# Electrical drift of a field-saturated particle

A dielectric sphere of diameter $d$ collects ions in a uniform field $E$ until it repels further ions, and the same field then pulls it through the gas. Its terminal speed is

$$v=\frac{\varepsilon_0 K d E^2 C}{(K+2)\,\mu},$$

where $K$ is the relative permittivity of the sphere, $\mu$ the viscosity of the gas and $C$ the slip factor. The derivation has three parts: the field at the surface sets the charge limit, the charge sets the force, and the drag turns the force into a speed.

## Premises and conventions

SI units are used. The field points along $+z$ and $E>0$ is its magnitude far from the particle. The polar angle $\theta$ is measured from $+z$ at the centre of the sphere, and $x=\cos\theta$. The radius is $a=d/2$.

1. The sphere is a homogeneous, linear, isotropic dielectric with $K\ge 1$. The gas has permittivity $\varepsilon_0$.
2. The ions are positive and have constant mobility $Z$. They follow the electric field lines. Diffusion, the image force on a single ion and the motion of the gas and the particle relative to the ions are left out.
3. The space charge of the ions is left out of the field near the particle. Far upstream the ion number density is uniform and equal to $n$, and each ion carries the elementary charge $e$.
4. Every ion that reaches the surface stays there. The collected charge $q$ is treated as continuous and as spread uniformly over the surface.
5. The charge changes slowly enough for the ion flow to be steady at each value of $q$.
6. The drag on a particle moving at speed $w$ relative to the gas is $3\pi\mu d\,w/C$. This is Stokes drag divided by the slip factor, with a small Reynolds number.

## Step 1: the field at the surface

Outside the sphere the potential obeys Laplace's equation. It must approach $-Ez=-Erx$ at large distance, apart from the potential of the net charge. Inside, it must be finite at the centre. The following trial forms satisfy these requirements:

$$\phi_{\text{out}}=-Erx+\frac{Ax}{r^2}+\frac{q}{4\pi\varepsilon_0 r},\qquad
\phi_{\text{in}}=-Brx+\frac{q}{4\pi\varepsilon_0 a}.$$

Two conditions at $r=a$ fix $A$ and $B$. The potential is continuous, which gives

$$B=E-\frac{A}{a^3}.$$

The normal component of the electric displacement jumps by the free surface charge density $q/(4\pi a^2)$. The term containing $q$ in $\phi_{\text{out}}$ supplies exactly this jump. The terms proportional to $x$ must therefore balance by themselves:

$$E+\frac{2A}{a^3}=KB.$$

Inserting $B$ and collecting the terms in $A$ gives

$$\frac{A}{a^3}(K+2)=(K-1)E,\qquad
A=\frac{K-1}{K+2}\,a^3E,\qquad B=\frac{3E}{K+2}.$$

All conditions are met, so by the uniqueness theorem for electrostatic boundary problems this is the solution. The radial field just outside the surface is

$$E_r(a)=\left(E+\frac{2A}{a^3}\right)x+\frac{q}{4\pi\varepsilon_0a^2}
=gEx+\frac{q}{4\pi\varepsilon_0a^2},\qquad g=\frac{3}{K+2}\,K.$$

The first term is the applied field as modified by the polarization of the sphere. It points inward on the upstream half, where $x<0$. The second term points outward everywhere and grows with the collected charge.

## Step 2: the charge limit

A positive ion can reach the surface along a field line where $E_r(a)<0$. The inward field is strongest at the upstream pole, $x=-1$. It vanishes there when

$$\frac{q}{4\pi\varepsilon_0a^2}=gE.$$

At this charge $E_r(a)=gE(1+x)\ge0$ over the whole surface, and no line brings in further ions. With $a=d/2$ the limiting charge, known as the Pauthenier limit, is

$$q_s=4\pi\varepsilon_0a^2gE=\frac{3\pi\varepsilon_0K d^2E}{K+2}.$$

### The approach to the limit

It remains to show that an initially neutral particle approaches $q_s$. Let $u=q/q_s$, so that

$$E_r(a)=gE(x+u).$$

For $0\le u<1$ the receiving part of the surface is the cap $-1\le x<-u$. The electric flux entering this cap is

$$\Phi=2\pi a^2gE\int_{-1}^{-u}\bigl[-(x+u)\bigr]dx=\pi a^2gE(1-u)^2.$$

To convert this flux into a current, the ion density at the cap is needed. In steady flow the ion flux $n_iZ\mathbf E$ has zero divergence, where $n_i$ is the local ion density. Since $Z$ is constant and $\nabla\cdot\mathbf E=0$ outside the sphere, $\mathbf E\cdot\nabla n_i=0$. The density is thus constant along each field line.

The lines that enter the cap come from far upstream. Followed backwards, a field line runs towards higher potential. To start on the sphere itself, it would have to leave from a point with $x>-u$. The surface potential is

$$\phi(a)=-\frac{3Ea}{K+2}x+\frac{q}{4\pi\varepsilon_0a},$$

which decreases as $x$ increases. Every such starting point therefore has a lower potential than the cap, which rules it out. Lines through an isolated field zero carry no flux. The remaining lines reach large distances, where the field is uniform, and hence begin upstream with density $n$.

The charging current is therefore $neZ\Phi$. Since $\pi a^2gE=q_s/(4\varepsilon_0)$,

$$\frac{dq}{dt}=\frac{neZ\,q_s}{4\varepsilon_0}(1-u)^2,
\qquad
\frac{du}{dt}=\frac{(1-u)^2}{\tau},
\qquad
\tau=\frac{4\varepsilon_0}{neZ}.$$

Separating the variables and using $u=0$ at $t=0$ gives

$$\frac{1}{1-u}-1=\frac{t}{\tau},\qquad \frac{q}{q_s}=\frac{t}{t+\tau}.$$

The charge rises towards $q_s$ without crossing it. Half the limit is reached after one time $\tau$, and nine tenths after nine such times. "Field-saturated" means that the exposure is long compared with $\tau$, so that $q$ may be replaced by its limit $q_s$.

## Step 3: the electric force

The sphere is polarized as well as charged, so the force needs its own calculation. It follows from the Maxwell stress on a surface just outside the sphere. Write

$$b=\frac{q}{4\pi\varepsilon_0a^2},\qquad h=\frac{3}{K+2}.$$

The surface field components are then

$$E_r=gEx+b,\qquad E_\theta=-hE\sin\theta,$$

and the component along $z$ is

$$E_z=xE_r-E_\theta\sin\theta=xE_r+hE(1-x^2).$$

The $z$ component of the stress, integrated over the sphere, gives

$$F=2\pi a^2\varepsilon_0\int_{-1}^{1}\left[E_rE_z-\frac{x}{2}\left(E_r^2+E_\theta^2\right)\right]dx.$$

Terms odd in $x$ integrate to zero. The even terms that remain are

$$F=2\pi a^2\varepsilon_0Eb\int_{-1}^{1}\left[gx^2+h(1-x^2)\right]dx
=\frac{4\pi a^2\varepsilon_0Eb}{3}(g+2h).$$

Because $g+2h=3(K+2)/(K+2)$ equals three, this becomes

$$F=4\pi a^2\varepsilon_0bE=qE.$$

The permittivity cancels from the force at a given charge. In a uniform field the polarization of the sphere adds no net force. Its influence on the drift enters through the charge limit $q_s$.

## Step 4: the terminal speed

Consider the saturated particle released from rest relative to the gas, with its charge held at $q_s$. For mass $m$, the equation of motion along the field is

$$m\frac{dw}{dt}=q_sE-\frac{3\pi\mu d}{C}w.$$

Its solution with $w(0)=0$ is

$$w(t)=v\left(1-e^{-t/\tau_p}\right),\qquad
\tau_p=\frac{mC}{3\pi\mu d},\qquad
v=\frac{q_sEC}{3\pi\mu d}.$$

For times long compared with $\tau_p$, the speed tends to $v$, where drag balances the electric force. Inserting the charge limit gives

$$v=\frac{EC}{3\pi\mu d}\,\frac{3\pi\varepsilon_0Kd^2E}{K+2}
=\boxed{\frac{\varepsilon_0K d E^2C}{(K+2)\mu}}.$$

The factor $3\pi$ cancels, and one power of $d$ remains because the charge grows as $d^2$ while the drag coefficient grows as $d/C$. The units agree: $\varepsilon_0E^2$ is a pressure, and pressure times length divided by viscosity is a speed.

The drift is along the field for positive ions. For negative ions the charge changes sign and the drift is against the field, with the same magnitude. Gravity, if included, adds its own settling velocity as a vector, because the drag is linear in velocity.

## Using the result

**Separate charging and driving fields.** One factor $E$ comes from charging and the other from driving. If the particle is saturated in a field $E_c$ and then driven by a field $E_d$, the same steps give

$$v=\frac{\varepsilon_0K d E_cE_dC}{(K+2)\mu}.$$

Doubling one field doubles the speed. Doubling both quadruples it.

**Incomplete charging.** A particle removed from the ions after a time $t$ carries $q_st/(t+\tau)$. Its terminal speed is reduced by the same factor, $t/(t+\tau)$.

**Particle size.** At fixed field, permittivity and viscosity, $v$ is proportional to $dC$. When two sizes are compared, each needs the slip factor that belongs to its own diameter and gas state.

**Permittivity.** The factor $K/(K+2)$ rises from one third at $K=1$ towards unity as $K\to\infty$. The speed therefore lies between one third of $v_\infty$ and $v_\infty$, where

$$v_\infty=\frac{\varepsilon_0dE^2C}{\mu}.$$

The relative sensitivity to permittivity is

$$\frac{K}{v}\frac{\partial v}{\partial K}=1-\frac{K}{K+2}=\frac{2}{K+2}.$$

An error in $K$ thus has less weight in $v$ when $K$ is large.

## Numerical illustration: a model particle in air

Take a model silica particle of diameter 1 µm in air, charged and driven by a field of 300 kV/m. The model uses an assumed relative permittivity $K=$ 4, an assumed gas viscosity of 1.8 × 10⁻⁵ Pa s and an assumed slip factor $C=$ 1.2. The gas density, needed for the Reynolds number, is assumed to be 1.2 kg per cubic metre.

The charge limit is

$$q_s=\frac{3\pi\varepsilon_0Kd^2E}{K+2},$$

which gives 1.67 × 10⁻¹⁷ C, or 104 elementary charges in the continuous-charge model. The electric force $q_sE$ is 5.01 × 10⁻¹² N. Balancing it against the drag gives a terminal speed of

**35.4 mm/s.**

The Reynolds number $\rho_g v d/\mu$, with $\rho_g$ the gas density, is 0.00236. It is below 0.01, in agreement with the small Reynolds number required for Stokes drag.

At this terminal speed, the particle crosses an assumed gap of 10 mm in 0.282 s. With the other inputs unchanged, any permittivity $K\ge1$ gives a speed between 17.7 mm/s and the conducting limit of 53.1 mm/s. These values belong to the model with its assumed inputs.

How much does the terminal speed depend on the permittivity of the particle? The plot shows $v$ against $K$, with the diameter held at 1 µm, the field at 300 kV/m, the gas viscosity at 1.8 × 10⁻⁵ Pa s and the slip factor at 1.2. The speed starts at one third of $v_\infty$ for $K=1$, has reached two thirds of it at the assumed permittivity, and levels off towards $v_\infty$ at large $K$.

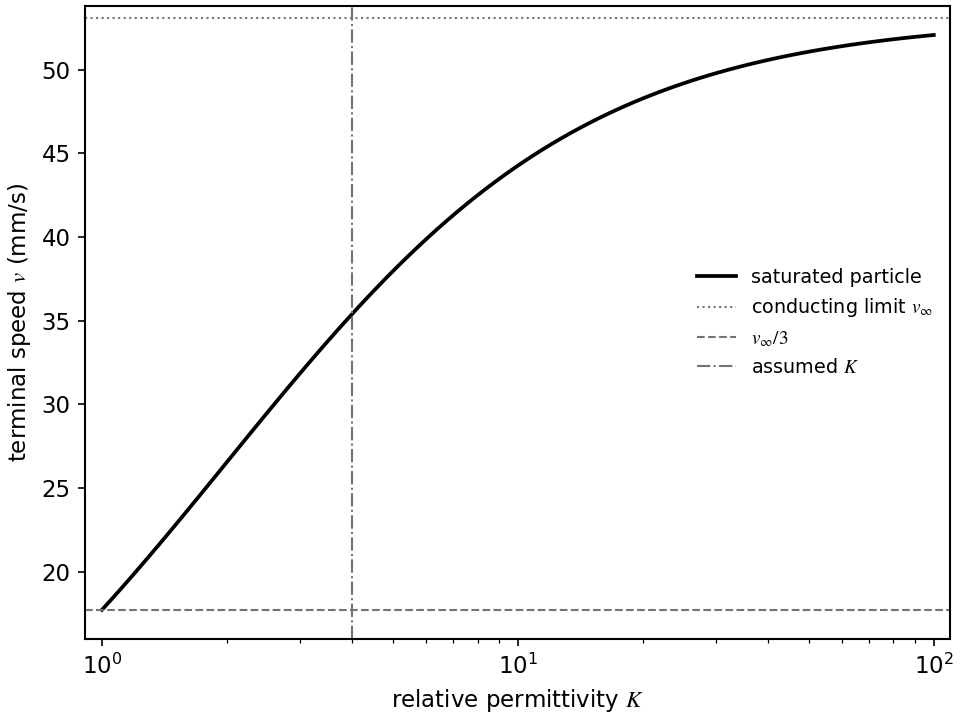

